\section*{Sensitivity function and Dick effect in pulsed clock interrogation}

\subsection*{1. Model and result}

\paragraph{Atom.}
Two levels $|{\downarrow}\rangle$, $|{\uparrow}\rangle$ are split by $\hbar\omega_0$. Column vectors are ordered $(\uparrow,\downarrow)$, and $\hat\sigma_1,\hat\sigma_2,\hat\sigma_3$ are the Pauli matrices. The atoms are at rest, independent and free of decay. The drive has Rabi frequency $\Omega(t)$ and phase $\omega_0t+\varphi(t)+\chi(t)$. Here $\varphi$ is programmed, $\chi$ is noise, and $\delta\omega=\dot\chi$ is the frequency error of the drive. In the rotating-wave approximation and the frame rotating at $\omega_0$,
\begin{equation}
H=\frac{\hbar\Omega(t)}{2}\left[\hat\sigma_1\cos(\varphi+\chi)+\hat\sigma_2\sin(\varphi+\chi)\right].
\label{eq:H}
\end{equation}

\paragraph{Cycle.}
A cycle of length $T_c$ starts in $|{\downarrow}\rangle$ at $t=0$. The upper-state probability $P$ is read at $t_f\le T_c$. The sensitivity function $g$ is defined by the first-order response
\begin{equation}
\delta P=\frac12\int_0^{T_c}g(t)\,\delta\omega(t)\,dt .
\label{eq:dP}
\end{equation}
It is zero in the dead time $t_f<t<T_c$ and is continued with period $T_c$. Its Fourier coefficients are normalised as
\begin{equation}
g_m=g_m^c+ig_m^s=\frac1{T_c}\int_0^{T_c}g(t)\,e^{2\pi imt/T_c}\,dt ,
\label{eq:gm}
\end{equation}
and we require $g_0\neq0$.

The Ramsey sequence is a $\pi/2$ pulse with $\varphi=0$, a dark time $T$, and a $\pi/2$ pulse with $\varphi=-\pi/2$. Each pulse has length $t_p$ and $\Omega=\pi/(2t_p)$, so $t_f=T+2t_p$. Ideal Ramsey interrogation means $t_p\to0$, with duty $d=T/T_c$.

\paragraph{Servo.}
The free oscillator has fractional frequency error $y(t)$, with zero mean and one-sided spectral density $S_y(f)$, so that $\langle y^2\rangle=\int_0^\infty S_y\,df$. During cycle $n$, $nT_c\le t<(n+1)T_c$, a constant correction $c_n$ is subtracted: $\delta\omega/\omega_0=y-c_n$. Define the weighted and the plain cycle mean,
\begin{equation}
u_n=\frac1{g_0T_c}\int_{nT_c}^{(n+1)T_c}g\,y\,dt ,\qquad
v_n=\frac1{T_c}\int_{nT_c}^{(n+1)T_c}y\,dt .
\label{eq:uv}
\end{equation}
The readout adds no noise. By \eqref{eq:dP} it supplies the error signal $\epsilon_n=2\,\delta P_n/(\omega_0g_0T_c)=u_n-c_n$, which drives an integrator:
\begin{equation}
c_{n+1}=c_n+\kappa\,(u_n-c_n),\qquad 0<\kappa<2 .
\label{eq:servo}
\end{equation}
The transient $(1-\kappa)^n$ decays and is taken to have died out. The locked oscillator has cycle mean $z_n=v_n-c_n$. For $\tau=NT_c$ its Allan variance is
\begin{equation}
\sigma_y^2(\tau)=\frac12\left\langle(Z_1-Z_0)^2\right\rangle ,\qquad
Z_k=\frac1N\sum_{n=kN}^{(k+1)N-1}z_n .
\label{eq:allan}
\end{equation}

\paragraph{Result.}
As $N\to\infty$, $\tau\sigma_y^2(\tau)$ tends to a constant $D$ that does not depend on $\kappa$:
\begin{equation}
\sigma_y^2(\tau)\simeq\frac D\tau ,\qquad
D=\sum_{m=1}^\infty\frac{(g_m^c)^2+(g_m^s)^2}{g_0^2}\,S_y\!\left(\frac m{T_c}\right).
\label{eq:dick}
\end{equation}
This is the Dick effect. For ideal Ramsey interrogation
\begin{equation}
\left|\frac{g_m}{g_0}\right|=\left|\frac{\sin\pi md}{\pi md}\right| .
\label{eq:sinc}
\end{equation}

\subsection*{2. Route A: Bloch vector and frequency response}

\paragraph{Linearised Bloch equation.}
Write the state as $\psi=e^{-i\chi\hat\sigma_3/2}\psi'$, which leaves the populations unchanged. The Hamiltonian for $\psi'$ is $\frac\hbar2(\mathbf w\cdot\hat{\boldsymbol\sigma}-\delta\omega\,\hat\sigma_3)$, with $\mathbf w=\Omega(\cos\varphi,\sin\varphi,0)$. The Bloch vector $\mathbf r=\langle\hat{\boldsymbol\sigma}\rangle$ obeys
\begin{equation}
\dot{\mathbf r}=(\mathbf w-\delta\omega\,\mathbf e_3)\times\mathbf r ,\qquad
\mathbf r(0)=-\mathbf e_3 ,\qquad
P=\tfrac12\left[1+\mathbf e_3\cdot\mathbf r(t_f)\right].
\end{equation}
Let $R(t,t')$ be the rotation generated by $\mathbf w$ from $t'$ to $t$, and $\mathbf r_0(t)=-R(t,0)\mathbf e_3$. To first order, $\delta\dot{\mathbf r}=\mathbf w\times\delta\mathbf r-\delta\omega\,\mathbf e_3\times\mathbf r_0$ with $\delta\mathbf r(0)=0$. Variation of constants gives
\begin{equation}
\delta\mathbf r(t_f)=-\int_0^{t_f}R(t_f,t)\left[\mathbf e_3\times\mathbf r_0(t)\right]\delta\omega(t)\,dt .
\end{equation}
Carry the readout axis backwards in time: $\mathbf l(t)=R(t_f,t)^{\mathsf T}\mathbf e_3$. Projection on $\mathbf e_3$ turns the integrand into $\mathbf l\cdot(\mathbf e_3\times\mathbf r_0)\,\delta\omega$. Reordering the triple product gives \eqref{eq:dP} with
\begin{equation}
g(t)=\mathbf e_3\cdot\left[\mathbf l(t)\times\mathbf r_0(t)\right].
\label{eq:gA}
\end{equation}
Both vectors have unit length and precess about $\mathbf w$, so $|g|\le1$ and $|\dot g|\le2|\Omega|$. Also $g(0)=g(t_f)=0$. The total variation of $g$ in a cycle is therefore at most twice the total pulse area.

\paragraph{Ramsey sequence.}
In the first pulse, with elapsed area $\theta=\Omega t$, we have $\mathbf r_0=(0,\sin\theta,-\cos\theta)$ and $\mathbf l=\mathbf e_1$. In the dark, $\mathbf r_0=\mathbf e_2$ and $\mathbf l=\mathbf e_1$. In the second pulse, with remaining area $\theta'=\Omega(t_f-t)$, we have $\mathbf r_0=\mathbf e_2$ and $\mathbf l=(\sin\theta',0,\cos\theta')$. Hence
\begin{equation}
g(t)=\begin{cases}
\sin\Omega t, & 0\le t\le t_p,\\
1, & t_p\le t\le t_p+T,\\
\sin\Omega(t_f-t), & t_p+T\le t\le t_f .
\end{cases}
\label{eq:ramsey}
\end{equation}

\paragraph{Response of the loop.}
The map from $y$ to $z_n$ is linear, so it is fixed by the inputs $y=e^{2\pi ift}$. For such an input every sequence is proportional to $e^{2\pi ifnT_c}$. By \eqref{eq:uv} the amplitudes of $u_n$ and $v_n$ are $G(f)/g_0$ and $B(f)$, where
\begin{equation}
G(f)=\frac1{T_c}\int_0^{T_c}g(t)\,e^{2\pi ift}\,dt ,\qquad
B(f)=\frac{e^{2\pi ifT_c}-1}{2\pi ifT_c}.
\end{equation}
Equation \eqref{eq:servo} gives $c_n=K(f)\,u_n$, and $z_n$ has amplitude $F(f)$:
\begin{equation}
K(f)=\frac{\kappa}{e^{2\pi ifT_c}-1+\kappa},\qquad
F(f)=B(f)-K(f)\,\frac{G(f)}{g_0}.
\label{eq:F}
\end{equation}
At $f=m/T_c$ with $m\ge1$ we have $B=0$, $K=1$ and $G=g_m$. At $f=0$ we have $B=K=G/g_0=1$. Thus
\begin{equation}
F(m/T_c)=-\frac{g_m}{g_0}\quad(m\ge1),\qquad F(0)=0 .
\label{eq:Fm}
\end{equation}
A tone at a harmonic of the cycle rate averages to zero over a cycle, yet gives the same $u_n$ in every cycle. The servo subtracts this constant and so aliases the tone to zero frequency.

\paragraph{Allan filter.}
Averaging over $N$ cycles multiplies the squared amplitude by $\sin^2(\pi fNT_c)/[N^2\sin^2(\pi fT_c)]$. Taking the difference of adjacent blocks multiplies it by $4\sin^2(\pi fNT_c)$. Different frequencies of a stationary process are uncorrelated, so \eqref{eq:allan} becomes
\begin{equation}
\sigma_y^2(\tau)=\int_0^\infty S_y(f)\,|F(f)|^2\,W_N(f)\,df ,\qquad
W_N(f)=\frac{2\sin^4(\pi fNT_c)}{N^2\sin^2(\pi fT_c)}.
\label{eq:filter}
\end{equation}
The kernel $W_N$ is non-negative, even and of period $1/T_c$. It is half the squared modulus of a trigonometric polynomial with $2N$ coefficients $\pm1/N$. By Parseval's theorem its mean is $1/N$, so $\tau W_N$ has unit area per period. Between the harmonics, $\tau W_N\le2T_c/[N\sin^2(\pi fT_c)]\to0$. Therefore
\begin{equation}
\tau W_N(f)\to\sum_m\delta(f-m/T_c)\qquad(N\to\infty).
\label{eq:comb}
\end{equation}

\paragraph{Limit.}
Assume that $S_y$ is continuous for $f>0$ and bounded at high frequency, and that $f^2S_y\to0$ as $f\to0$. The denominator of $K$ has modulus at least $1-|1-\kappa|>0$, so $K$ is bounded. Since $g$ has bounded variation, integration by parts gives $G=O(1/f)$, and hence $|F|^2=O(1/f^2)$ at high frequency. The period around $m/T_c$ thus contributes at most a constant times $1/m^2$ to $\tau\sigma_y^2$, uniformly in $N$. The limit may then be taken term by term.

Near $f=0$ the function $F$ is smooth and vanishes, so $S_y|F|^2\to0$ and the peak $m=0$ contributes nothing. Inserting \eqref{eq:comb} and \eqref{eq:Fm} in \eqref{eq:filter},
\begin{equation}
\lim_{N\to\infty}\tau\sigma_y^2(\tau)=\sum_{m=1}^\infty\frac{|g_m|^2}{g_0^2}\,S_y(m/T_c),
\end{equation}
which is \eqref{eq:dick}.

\paragraph{Ramsey harmonics.}
For $t_p\to0$, \eqref{eq:ramsey} is a rectangle of unit height and length $dT_c$. Then \eqref{eq:gm} gives
\begin{equation}
g_0=d ,\qquad
g_m=\frac{e^{2\pi imd}-1}{2\pi im}=e^{i\pi md}\,\frac{\sin\pi md}{\pi m},
\end{equation}
and \eqref{eq:sinc} follows.

\subsection*{3. Route B: phase steps and diffusion of the clock's time error}

\paragraph{Two interfering paths.}
Stay in the frame of \eqref{eq:H}, and let $U(t,t')$ be the propagator for $\chi=0$. Let $\chi$ jump from $0$ to $\eta$ at time $t$. After the jump the Hamiltonian is $e^{-i\eta\hat\sigma_3/2}H_{\chi=0}\,e^{i\eta\hat\sigma_3/2}$, and the propagator transforms in the same way. Up to an overall phase the final upper-state amplitude is
\begin{equation}
\langle{\uparrow}|U(t_f,t)\,e^{i\eta\hat\sigma_3/2}\,U(t,0)|{\downarrow}\rangle
=a\,e^{i\eta/2}+b\,e^{-i\eta/2}.
\end{equation}
The two terms are the paths through the upper and the lower level at time $t$:
\begin{equation}
a=\langle{\uparrow}|U(t_f,t)|{\uparrow}\rangle\langle{\uparrow}|U(t,0)|{\downarrow}\rangle ,\qquad
b=\langle{\uparrow}|U(t_f,t)|{\downarrow}\rangle\langle{\downarrow}|U(t,0)|{\downarrow}\rangle .
\end{equation}
Hence $P=|a|^2+|b|^2+2\operatorname{Re}(a^*b\,e^{-i\eta})$, with slope $2\operatorname{Im}(a^*b)$ at $\eta=0$.

A general $\chi$ is a constant plus a succession of steps $d\eta=\delta\omega(t)\,dt$. The constant is a step at $t=0$, where $a=0$, and has no effect. To first order the effects of the steps add. This gives \eqref{eq:dP} with
\begin{equation}
g(t)=2\,\frac{\partial P}{\partial\eta}\bigg|_{\eta=0}=4\operatorname{Im}(a^*b).
\label{eq:gB}
\end{equation}

\paragraph{Ramsey sequence.}
Pulses of area $\theta$ with $\varphi=0$ and $\varphi=-\pi/2$ have the propagators
\begin{equation}
U_1=\begin{pmatrix}\cos\frac\theta2&-i\sin\frac\theta2\\-i\sin\frac\theta2&\cos\frac\theta2\end{pmatrix},\qquad
U_2=\begin{pmatrix}\cos\frac\theta2&\sin\frac\theta2\\-\sin\frac\theta2&\cos\frac\theta2\end{pmatrix}.
\end{equation}
In the dark the propagator is the identity. For a step in the first pulse, at elapsed area $\theta$, the state is $(-i\sin\frac\theta2,\cos\frac\theta2)^{\mathsf T}$. The upper row of the remaining propagator is $(1,1)/\sqrt2$ times a phase. So $a^*b=\frac i4\sin\theta$, and a step in the dark is the case $\theta=\pi/2$.

For a step in the second pulse the state is $(-i,1)^{\mathsf T}/\sqrt2$ times a phase, because this is an eigenvector of $U_2$. With remaining area $\theta'$ the upper row is $(\cos\frac{\theta'}2,\sin\frac{\theta'}2)$, so $a^*b=\frac i4\sin\theta'$. Equation \eqref{eq:gB} gives $g=\sin\theta$, $1$ and $\sin\theta'$ in the three intervals, in agreement with \eqref{eq:ramsey}.

\paragraph{Summing the servo law.}
Assume that $y$ is stationary and that its covariance $C(s)=\langle y(t)y(t+s)\rangle$ is absolutely integrable, apart from a possible white term $\frac12h_0\delta(s)$. Then $u_n$ has finite variance. So has the solution $c_n=\kappa\sum_{k\ge0}(1-\kappa)^k u_{n-1-k}$ of \eqref{eq:servo}, because its weights are absolutely summable.

Write $z_n=(v_n-u_n)+\epsilon_n$. Since $\epsilon_n=(c_{n+1}-c_n)/\kappa$, the error signals telescope:
\begin{equation}
Z_k=\frac{X_k}{\tau}+\frac{c_{(k+1)N}-c_{kN}}{\kappa N},\qquad
X_k=\int_{k\tau}^{(k+1)\tau}p(t)\,y(t)\,dt ,\qquad
p=1-\frac g{g_0}.
\label{eq:tele}
\end{equation}
The weight $p$ is bounded and periodic, with zero mean. The time error $\tau Z_k$ gathered in a block is thus $X_k$ plus a term whose variance stays bounded as $N$ grows.

\paragraph{Growth of the time error.}
In the double integral for $\langle X_0^2\rangle$ use the lag $s$ as one variable:
\begin{equation}
\frac{\langle X_0^2\rangle}{\tau}=\int_{-\tau}^{\tau}ds\,C(s)\,
\frac1\tau\int_{\max(0,-s)}^{\min(\tau,\tau-s)}p(t)\,p(t+s)\,dt .
\end{equation}
The inner average is bounded by $\max p^2$. At fixed $s$ it tends to the periodic autocorrelation
\begin{equation}
A(s)=\frac1{T_c}\int_0^{T_c}p(t)\,p(t+s)\,dt .
\end{equation}
By dominated convergence the time error diffuses:
\begin{equation}
\langle X_0^2\rangle=D\tau+o(\tau),\qquad
D=\int_{-\infty}^\infty C(s)\,A(s)\,ds .
\label{eq:Dtime}
\end{equation}

A shift by whole cycles leaves the statistics of $py$ unchanged, so $\langle X_1^2\rangle=\langle X_0^2\rangle$. The sum $X_0+X_1$ is the same integral over a time $2\tau$. Therefore
\begin{equation}
\langle(X_1-X_0)^2\rangle=2\langle X_0^2\rangle+2\langle X_1^2\rangle-\langle(X_0+X_1)^2\rangle=2D\tau+o(\tau).
\end{equation}
In \eqref{eq:tele} the first term of $Z_k$ has rms size $O(N^{-1/2})$ and the second $O(N^{-1})$. By the Cauchy--Schwarz inequality the second changes $\sigma_y^2$ by at most $O(N^{-3/2})$. Equation \eqref{eq:allan} then gives $\tau\sigma_y^2\to D$.

\paragraph{Evaluation of $D$.}
The Fourier coefficients of $p$ are $-g_m/g_0$ for $m\neq0$ and zero for $m=0$. Its autocorrelation is therefore
\begin{equation}
A(s)=2\sum_{m=1}^\infty\frac{|g_m|^2}{g_0^2}\cos\frac{2\pi ms}{T_c}.
\label{eq:Aseries}
\end{equation}
The series converges uniformly by Parseval's theorem and may be integrated term by term in \eqref{eq:Dtime}. The Wiener--Khinchin theorem for a one-sided density reads $S_y(f)=2\int_{-\infty}^\infty C(s)\cos(2\pi fs)\,ds$. Each term thus becomes $|g_m/g_0|^2S_y(m/T_c)$, and the sum is \eqref{eq:dick}.

\paragraph{Ramsey harmonics.}
Two rectangles of length $T$, displaced by $s$, overlap for a time $\max(0,T-|s|)$. For ideal Ramsey interrogation $A+1$ is therefore a train of triangles:
\begin{equation}
A(s)+1=\frac1d\sum_{k=-\infty}^\infty\max\!\left(0,\,1-\frac{|s-kT_c|}{T}\right).
\label{eq:tri}
\end{equation}
Projecting \eqref{eq:Aseries} on its $m$th cosine and unfolding the sum over $k$,
\begin{equation}
\frac{|g_m|^2}{g_0^2}=\frac2{dT_c}\int_0^T\left(1-\frac sT\right)\cos\frac{2\pi ms}{T_c}\,ds
=\frac{\sin^2\pi md}{(\pi md)^2},
\end{equation}
which is \eqref{eq:sinc}.

\subsection*{4. What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item The atom has two levels, the rotating-wave approximation holds, and the evolution is unitary.
\item The change of $\chi$ during one interrogation is much less than one radian, so that \eqref{eq:dP} describes the response.
\item The same sequence repeats with a fixed period, and $g_0\ne0$.
\item The oscillator is the sole source of noise: projection noise, detection noise and fluctuations of $\omega_0$ and $\Omega$ are set to zero.
\item The loop is the stable integrator \eqref{eq:servo} in its steady state, and $\tau/T_c\to\infty$ at fixed $\kappa$.
\end{itemize}

\paragraph{Route A.}
It uses the spectral representation of $y$, a finite total pulse area, and a density that is continuous for $f>0$, bounded at high frequency and such that $f^2S_y\to0$ at the origin. It does not need a finite variance of $y$. Flicker noise $S_y=h_{-1}/f$ is admitted by removing a low-frequency cutoff in \eqref{eq:filter}, which converges because $|F|^2W_N=O(f^4)$. Equation \eqref{eq:filter} also holds at finite $N$.

The condition at the origin cannot be dropped. Expansion of \eqref{eq:F} gives
\begin{equation}
F=2\pi ifL+O(f^2),\qquad
L=\frac{T_c}2+\frac{T_c}\kappa-\frac1{g_0T_c}\int_0^{T_c}t\,g(t)\,dt .
\end{equation}
For random-walk noise $S_y=h_{-2}/f^2$ the product $S_y|F|^2$ tends to $4\pi^2h_{-2}L^2$. Half of the peak $m=0$ in \eqref{eq:comb} lies at $f>0$. It adds to $D$ the term $2\pi^2h_{-2}L^2$, which depends on the gain.

\paragraph{Route B.}
It uses a stationary $y$ with an integrable covariance and a bounded $g$. The loop enters through the telescoping sum and the finite variance of $c_n$, so no transfer function is needed. An integrable covariance has a bounded, continuous $S_y$. Route B therefore admits a smaller class of noise than Route A, and it excludes flicker noise. In return, \eqref{eq:Dtime} gives $D$ without a sum over harmonics.

\subsection*{5. White noise and finite averaging time}

For $S_y=h_0$ the covariance is $\frac12h_0\delta(s)$, and \eqref{eq:Dtime} gives
\begin{equation}
D=\frac12h_0A(0)=\frac{h_0}2\left[\frac{T_c\int_0^{T_c}g^2\,dt}{\left(\int_0^{T_c}g\,dt\right)^2}-1\right].
\label{eq:white}
\end{equation}
For ideal Ramsey interrogation this is $\frac12h_0(1/d-1)$.

In that case the approach to the limit follows in closed form for $\kappa=1$, where $z_n=v_n-u_{n-1}$. With $q=h_0/(2T_c)$ we have $\langle v_n^2\rangle=\langle u_nv_n\rangle=q$ and $\langle u_n^2\rangle=q/d$, and different cycles are uncorrelated. So $\langle z_n^2\rangle=q(1+1/d)$, $\langle z_nz_{n+1}\rangle=-q$, and longer lags give zero. In $Z_1-Z_0$ there are $2N-2$ neighbouring pairs of equal sign and one of opposite sign. Hence $N^2\sigma_y^2=Nq(1+1/d)-(2N-3)q$, or
\begin{equation}
\sigma_y^2(\tau)=\frac{h_0}{2\tau}\left(\frac1d-1\right)+\frac{3h_0T_c}{2\tau^2}.
\label{eq:finite}
\end{equation}
The Dick term is the larger of the two for $\tau>3T_c\,d/(1-d)$.

\subsection*{6. Lattice clock with two interleaved ensembles}

\paragraph{Cancellation of the odd harmonics.}
Model a Yb lattice clock as two identical ensembles of the two-level atoms of Section 1, driven by one oscillator. Each has cycle time $T_c$, and the second runs $T_c/2$ behind the first. Take $t_f\le T_c/2$, and update the correction after every readout of either ensemble. The pair is then a single clock with cycle time $T_c/2$ and the same interrogation window. By \eqref{eq:gm} its $k$th coefficient is $2g_{2k}$, and its mean is $2g_0$. Writing $D_1$ for one ensemble and $D_2$ for the pair,
\begin{equation}
D_2=\sum_{k=1}^\infty\frac{|g_{2k}|^2}{g_0^2}\,S_y\!\left(\frac{2k}{T_c}\right)\le D_1 .
\label{eq:pair}
\end{equation}

\paragraph{Ideal pulses.}
For $S_y=h_0+h_{-1}/f$, Route A and \eqref{eq:white} give
\begin{align}
D_1&=\frac{h_0}2\left(\frac1d-1\right)+h_{-1}T_c\,J(d),\qquad
J(d)=\sum_{m=1}^\infty\frac{\sin^2\pi md}{\pi^2d^2m^3},\\
D_2&=\frac{h_0}2\left(\frac1{2d}-1\right)+\frac12h_{-1}T_c\,J(2d).
\end{align}
At $d=1/2$ the odd terms sum to $J(1/2)=7\zeta(3)/(2\pi^2)$, while all even harmonics in \eqref{eq:sinc} vanish. Then $D_2=0$ for every admitted spectrum: the two windows tile the time axis, and the weight $p$ of the pair is zero. For white noise and $\kappa=1$, \eqref{eq:finite} with unit duty and half the cycle time leaves $\sigma_y^2=3h_0T_c/(4\tau^2)$.

\paragraph{Finite pulses.}
From \eqref{eq:ramsey}, $\int g\,dt=T+4t_p/\pi$ and $\int g^2\,dt=T+t_p$. The window is symmetric about its centre. With $\nu=2\pi m/T_c$, its transform about that point is $2\sin(\nu T/2)/\nu+2\int_0^{t_p}\cos(\Omega s)\cos[\nu(T/2+s)]\,ds$. Doing the integral,
\begin{equation}
\left|\frac{g_m}{g_0}\right|=
\left|\frac{2\Omega\left[\Omega\sin(\nu T/2)+\nu\cos\big(\nu(T/2+t_p)\big)\right]}{\nu\,(\Omega^2-\nu^2)\,(T+4t_p/\pi)}\right| ,
\label{eq:pulses}
\end{equation}
where the limit is understood at $\nu=\Omega$. For back-to-back windows, $T+2t_p=T_c/2$, the sensitivity of the pair drops to zero at each handover, so the even harmonics no longer all vanish. Equation \eqref{eq:white} with cycle time $T_c/2$ gives the white part
\begin{equation}
D_2^{\rm white}=\frac{h_0}2\left[\frac{T_c\,(T+t_p)}{2\,(T+4t_p/\pi)^2}-1\right]
=h_0\left(3-\frac8\pi\right)\frac{t_p}{T_c}+O\!\left(h_0\frac{t_p^2}{T_c^2}\right).
\end{equation}
The flicker part follows from \eqref{eq:pair} and \eqref{eq:pulses}.

\paragraph{Numbers.}
The assumed model parameters are $T_c=1$~s, $h_0=2.0 \times 10^{-33}$~Hz$^{-1}$ and $h_{-1}=5.0 \times 10^{-33}$. For the last row we assume $t_p=0.02$~s, so that back-to-back windows have $T=0.46$~s. The frequency $\omega_0$ has cancelled and no property of Yb enters, so the values belong to the model. The table lists the coefficients $s_j=\sqrt{D_j/\tau_0}$ of the long-time law $\sigma_y\simeq s_j\,(\tau/\tau_0)^{-1/2}$, with the reference time $\tau_0=1$~s.

\begin{center}
\begin{tabular}{lccc}
\hline
Sequence & $s_1$ & $s_2$ & $D_2/D_1$\\
\hline
ideal, $d=0.25$ & $9.13 \times 10^{-17}$ & $4.54 \times 10^{-17}$ & $0.248$\\
ideal, $d=0.4$ & $6.79 \times 10^{-17}$ & $2.12 \times 10^{-17}$ & $0.0976$\\
ideal, $d=1/2$ & $5.60 \times 10^{-17}$ & $0$ & $0$\\
finite pulses, back to back & $5.74 \times 10^{-17}$ & $4.96 \times 10^{-18}$ & $0.00747$\\
\hline
\end{tabular}
\end{center}

The mean of two one-ensemble clocks with independent oscillators would have the coefficient $D_1/2$. In every row $D_2$ lies below this value. With the assumed finite pulses, interleaving lowers the long-time Allan deviation of the model by a factor of $11.6$ relative to one ensemble.

The long-time coefficient $s_j$ is plotted against the interrogated fraction $t_f/T_c$, which equals $d$ for ideal pulses, at $T_c=1$~s and the assumed $h_0$ and $h_{-1}$. The interleaved pair stays below the value $s_1/\sqrt2$ of two independent clocks, and its advantage grows as the two windows close up. At $t_f=T_c/2$ the coefficient $s_2$ vanishes for ideal pulses, whereas pulses of length $t_p=0.02$~s leave $s_2=4.96 \times 10^{-18}$.

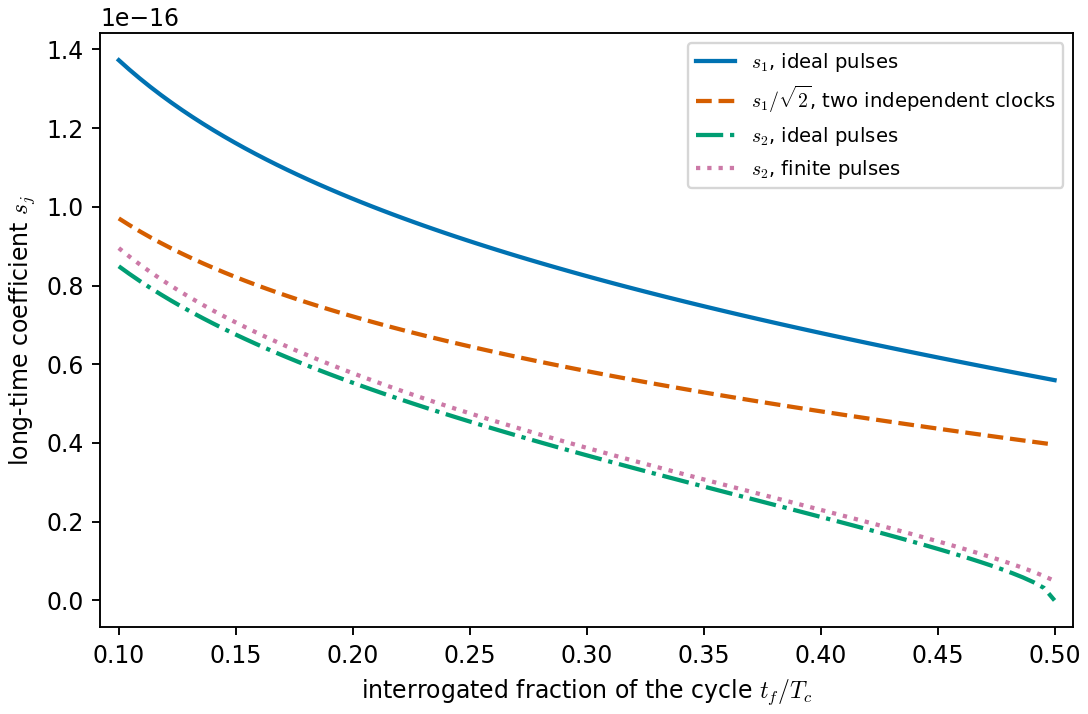

